Bennett hole, inhomogeneous saturation and Lamb dip: two levels and two waves

PROBLEM

A gas of two-level molecules is crossed by two opposed plane waves. Find (a) the saturated absorption of one wave alone, (b) the absorption of a weak tunable probe running against a strong pump, and (c) the absorption in a weak standing wave. (d) Derive the fluorescence signal that locks a laser to the line centre. (e) Evaluate the results for a model of a CO₂ stabilization cell. (f) Compare them with the general statement for a Doppler-broadened line.

MODEL AND CONVENTIONS

The lower level a and the upper level b are nondegenerate, with transition frequency ω₀ and real dipole matrix element d. Frequencies are angular, and widths are half widths at half maximum (HWHM). Both populations relax to their thermal values at the rate Γ, by exchange with other levels that the waves do not drive. The optical coherence decays at the rate γ, the sum of Γ and a pure dephasing rate, so the ratio r = Γ/γ lies in 0 < r ≤ 1.

The molecules have mass M and number density N. Their velocity v along the beam axis z has the distribution

W(v) = exp(−v²/u²)/(√π u),  u = √(2k_B T/M),

and ⟨…⟩ denotes the average over W. We use the rotating-wave approximation and the first-order Doppler shift, and leave out recoil and velocity changes within the two levels. The cell is optically thin, and both waves have the same polarization. In Doppler shifts and photon energies both are assigned the same wave number k = ω/c.

Wave j has amplitude Eⱼ, intensity Iⱼ = ε₀cEⱼ²/2, Rabi frequency Ωⱼ = dEⱼ/ħ and detuning Δⱼ = ωⱼ − ω₀. Wave 1 runs along +z and wave 2 along −z. With y = kv, a molecule sees the detunings and the beat frequency

δ₁ = Δ₁ − y,  δ₂ = Δ₂ + y,  ν = δ₂ − δ₁.

In the frame rotating with wave 1, and with the time origin chosen to make Ω₁ and Ω₂ real,

H/ħ = −δ₁|b⟩⟨b| − (Ω|b⟩⟨a| + Ω*|a⟩⟨b|)/2,  Ω = Ω₁ + Ω₂ exp(−iνt).

Let ρ = ρ_ba be the coherence and n = ρ_aa − ρ_bb the population difference, with thermal value n₀ > 0. The commutator with H and the relaxation terms give

dρ/dt = −(γ − iδ₁)ρ + (i/2)Ωn,
dn/dt = −Γ(n − n₀) − 2w,  w = Im(Ω*ρ).  (1)

Here w is the net rate of transitions from a to b, so the power absorbed per volume is Nħω⟨w⟩. An absorption coefficient is the time-averaged power per volume taken from a wave, divided by the intensity of that wave.

The Doppler limit means ku → ∞ at fixed γ, Γ and Ωⱼ. The distribution W is then constant across each resonance and leaves the integral with its value at the resonant velocity.

SOLUTION

(a) One travelling wave

Set Ω₂ = 0 and define

L(δ) = γ²/(γ² + δ²),  s = Ω₁²/(γΓ) = I₁/Iₛ,  Iₛ = ε₀cħ²γΓ/(2d²),  q = √(1 + s).

The stationary coherence and transition rate are

ρₛ = (i/2)Ω₁nₛ/(γ − iδ₁),  w = Ω₁²nₛL(δ₁)/(2γ).  (2)

The population equation becomes n₀ − nₛ = sL(δ₁)nₛ, so

nₛ = n₀/[1 + sL(δ₁)] = n₀[1 − sγ²/(δ₁² + q²γ²)].  (3)

This is the Bennett hole. It is a Lorentzian in y, centred on kv = Δ₁, with fractional depth s/(1 + s) and HWHM qγ.

Dividing the absorbed power by I₁ gives

α = Nσ₀⟨nₛL(δ₁)⟩ = Nn₀σ₀⟨γ²/(δ₁² + q²γ²)⟩,  σ₀ = kd²/(ε₀ħγ).  (4)

The integral of the last Lorentzian over y is πγ/q. In the Doppler limit, therefore,

α = α₀(Δ₁)/√(1 + s),
α₀(Δ) = Nn₀σ₀√π (γ/ku) exp[−Δ²/(ku)²].  (5)

The square root has two factors: the absorption of the resonant molecules falls as 1/q², while the width of the absorbing velocity class grows as q.

At Δ₁ = 0 the average in (4) can be taken with the full Gaussian:

α = [α₀(0)/q] exp(p²) erfc(p),  p = qγ/(ku).  (6)

The factor exp(p²) erfc(p) tends to 1 as p → 0 and measures the departure from (5).

(b) Weak probe against a strong pump

Work to first order in Ω₂ and to all orders in Ω₁. The beat modulates the population, so write

n = nₛ + n₊ exp(−iνt) + n₊* exp(iνt),
ρ = ρₛ + ρ₊ exp(−iνt) + ρ₋ exp(iνt).

Introduce P = γ − iδ₂, Q = γ + iδ₁, R = Q − iν and S = Γ − iν. Collecting the harmonics in (1) gives

Pρ₊ = (i/2)(Ω₂nₛ + Ω₁n₊),
Rρ₋* = −(i/2)Ω₁n₊,
Sn₊ = i(Ω₁ρ₊ − Ω₁ρ₋* − Ω₂ρₛ*).  (7)

Insert the first two equations and (2) into the third. The result is Ω₁n₊ = −CΩ₂nₛ, with

C = (Ω₁²/2)(1/P + 1/Q) / [S + (Ω₁²/2)(1/P + 1/R)],
ρ₊ = iΩ₂nₛ(1 − C)/(2P).  (8)

The probe drives transitions at the mean rate Ω₂ Im ρ₊, so its absorption coefficient is

αₚ = Nσ₀⟨nₛ Re[γ(1 − C)/P]⟩.

The factor nₛ carries the Bennett hole, and C carries the population beat.

In the Doppler limit the average is a contour integral. The quantities P, Q, R and S depend on y through −iy, −iy, −3iy and −2iy respectively, so each has a positive real part for Im y ≥ 0. The same holds for their reciprocals and hence for the denominator of C. Thus (1 − C)/P is analytic in the upper half plane.

Now insert the two terms of (3). The constant term gives α₀(Δ₂), because Re(γ/P) = L(δ₂), while C/P falls as 1/|y|³ and integrates to zero. The hole term has one pole in the upper half plane, at y = Δ₁ + iqγ. Define

x = (Δ₁ + Δ₂)/γ,  A = 1 + q − ix.

At the pole P = γA, Q = γ(1 + q), R = γ(A + 2q) and S = γ(r + 2q − ix). With Ω₁² = srγ², the residue gives the closed form

αₚ/α₀(Δ₂) = 1 − (s/q) Re[(1 − C)/A],
C = (sr/2)[1/A + 1/(1 + q)] / [r + 2q − ix + (sr/2)(1/A + 1/(A + 2q))].  (9)

Reversing x conjugates A and C, so the hole is symmetric about Δ₂ = −Δ₁.

For r → 0 at fixed s, C vanishes. Using s = (q − 1)(q + 1),

αₚ/α₀(Δ₂) = 1 − (1 − 1/q)(1 + q)²/[(1 + q)² + x²].  (10)

With the pump frequency fixed, the probe then sees a Lorentzian hole of depth 1 − 1/q and HWHM γ(1 + √(1 + s)). This width is the sum of the width qγ of the Bennett hole and the width γ of the probe's own response.

(c) Weak standing wave

Set Δ₁ = Δ₂ = Δ and I₁ = I₂ = I. The parameter s = I/Iₛ refers to each travelling wave separately.

At third order in the fields, the part of the coherence that has the phase of wave 2 contains two products, Ω₂³ and Ω₂Ω₁². The remaining products have the phase of wave 1 or of a third spatial harmonic. The two coefficients do not depend on the amplitudes, so they can be read from parts (a) and (b).

Self-saturation follows from (5) and changes α/α₀ by −s/2. Cross-saturation follows from (9). There C is of order s and is multiplied by another s, so it drops out at first order for every r. With q = 1 and x = 2Δ/γ the change is

−s Re[1/(2 − 2iΔ/γ)] = −(s/2)L(Δ).

Wave 1 is absorbed equally, by symmetry. To first order in s,

α = α₀(Δ)[1 − (s/2)(1 + γ²/(γ² + Δ²))].  (11)

For |Δ| ≫ γ the waves saturate two separate classes, kv = ±Δ. At Δ = 0 both saturate the class v = 0, and the reduction doubles. This is the Lamb dip, of depth s/2 in units of α₀ and HWHM γ. The width agrees with the value 2γ that (10) gives for s → 0, because tuning one laser changes Δ₁ + Δ₂ twice as fast as Δ.

The higher orders in s can be found for r → 0. The population beat is then of order sΓ/ν and vanishes for each v ≠ 0. The two transition rates add, giving n = n₀/[1 + sL(δ₁) + sL(δ₂)]. At Δ = 0 the two Lorentzians coincide, and (5) applies with 2s in place of s. Far from the centre they separate, and (5) applies with s. The depth of the dip in units of α₀ is therefore

1/√(1 + s) − 1/√(1 + 2s),  (12)

whose first-order term is s/2.

(d) Fluorescence and lock signal

The upper population gains w and relaxes at the rate Γ, so its mean excess over the thermal value is the time average of w/Γ. Let a fixed fraction η of the departures from b emit a photon on a second line, and let these photons escape. The laser-induced photon rate per volume is ηN times the mean of w over time and velocity:

F = 2ηαI/(ħω).

The fluorescence thus has the line shape (11). For Δ of order γ the Gaussian equals 1 in the Doppler limit. With F₀ = 2ηα₀(0)I/(ħω),

F = F₀[1 − (s/2)(1 + L(Δ))],
dF/dΔ = F₀sγ²Δ/(γ² + Δ²)².  (13)

A slow frequency modulation of small amplitude m produces a fluorescence signal of amplitude m dF/dΔ at the modulation frequency. This error signal changes sign at ω = ω₀ and has its extrema at Δ = ±γ/√3.

Suppose that a sloping background F₀βΔ/(2π) is added to F. For a displacement small compared with γ, the zero of the error signal moves to

Δ/(2π) = −β(γ/2π)²/s.  (14)

(e) Numbers

Take M = 44 amu and T = 300 K. The following parameters are assumed: a driven transition at 10 μm, fluorescence from level b at 4.3 μm, d = 0.02 debye, γ/2π = 250 kHz and Γ/2π = 50 kHz. All results below belong to this model molecule.

The derived scales are

u = 337 m/s,  ku/2π = 33.7 MHz,  γ/(ku) = 0.00742,
r = 0.20,  σ₀ = 1.91 × 10⁻¹⁴ cm²,  Iₛ = 164 mW/cm².

Strong pump. Choose s = 3, which requires I₁ = 491 mW/cm². The Bennett hole has fractional depth 0.75 and HWHM 500 kHz, or 5 m/s in velocity. Equation (5) gives α/α₀ = 0.500. The finite Doppler width multiplies this by 0.983 at line centre, according to (6).

Probe. The table gives the depth of the hole (9) at x = 0 and its half width, found by solving for half that depth. The values of s and γ are the same in each row.

r | depth | HWHM/γ | HWHM/2π in kHz
limit 0 | 0.500 | 3 | 750
0.20 | 0.477 | 3.17 | 792
1 | 0.412 | 3.70 | 925

The first row reproduces (10). In the other two the population beat makes the hole shallower and wider. For the model molecule the width exceeds γ(1 + q) by 5.5 %.

The bottom of the hole rises from 1/√(1 + s) = 0.500 in the limit r → 0 to 0.588 at r = 1. The figure shows this in the probe absorption αₚ/α₀(Δ₂) from (9), plotted against x at s = 3 for the three rows of the table. In the wings the order of the curves is reversed, and the curve of the model molecule stays close to the Lorentzian (10) throughout.

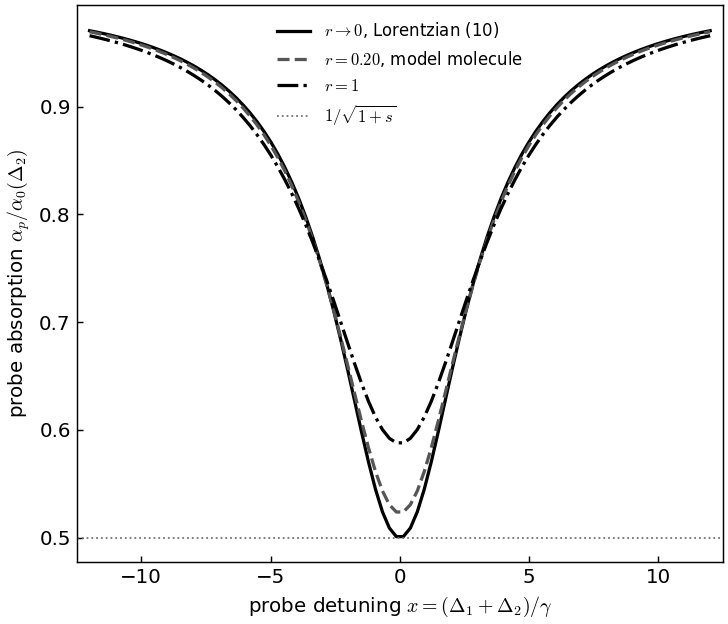

Standing wave. Choose s = 0.02, or I = 3.27 mW/cm² in each direction. By (13) the 4.3 μm fluorescence has a dip of depth 1 % of F₀ and HWHM 250 kHz. For comparison, the all-order result (12) for r → 0 gives a depth of 0.957 %. The Gaussian background has HWHM √(ln 2) ku/2π = 28.0 MHz, which is 112 times the width of the dip.

The extrema of the error signal lie at ±144 kHz. An assumed background slope β = 0.001 per MHz displaces the lock point by −3.12 kHz, according to (14).

(f) Comparison with the general statement

The general statement for a two-level line in the Doppler limit has three parts, and the model fixes the conditions of each.

1. A travelling wave saturates as α₀/√(1 + s). The model gives this in (5) for every s and r.

2. A weak probe sees a hole of HWHM γ(1 + √(1 + s)). The model gives this in (10) for a probe opposed to a pump of fixed frequency, in the limit Γ/γ → 0. At finite r, equation (9) replaces it. For s → ∞ at x = 0, equation (9) gives αₚ/α₀ → 3r/(6 + 2r), which is 3/8 for r = 1, whereas (10) gives zero.

The direction of the probe is part of the condition. For a probe running with the pump, δ₂ = Δ₂ − y, and ν does not depend on velocity. As ν → 0, equation (8) gives C = sL/(1 + sL) for every r, with L = L(δ₁). Integrating L/(1 + sL)² over y then gives αₚ/α₀ = (2 + s)/(2q³). At s = 3 this is 0.312, against 0.500 at the centre of (10).

3. A weak standing wave shows a dip with the homogeneous HWHM γ. The model gives this in (11), to first order in s and for every r.

These results extend to levels that exchange population with the other levels at unequal rates Γ_a and Γ_b. Each harmonic of w then drives the two populations separately, and S is replaced by

2/[1/(Γ_a − iν) + 1/(Γ_b − iν)].

In the definition of s, Γ is replaced by the value of this expression at ν = 0. The new S still has a positive real part for Im y ≥ 0, so the contour argument is unchanged. Equations (5) and (11) hold with the redefined s, and (10) holds in the limit where both Γ_a/γ and Γ_b/γ tend to zero.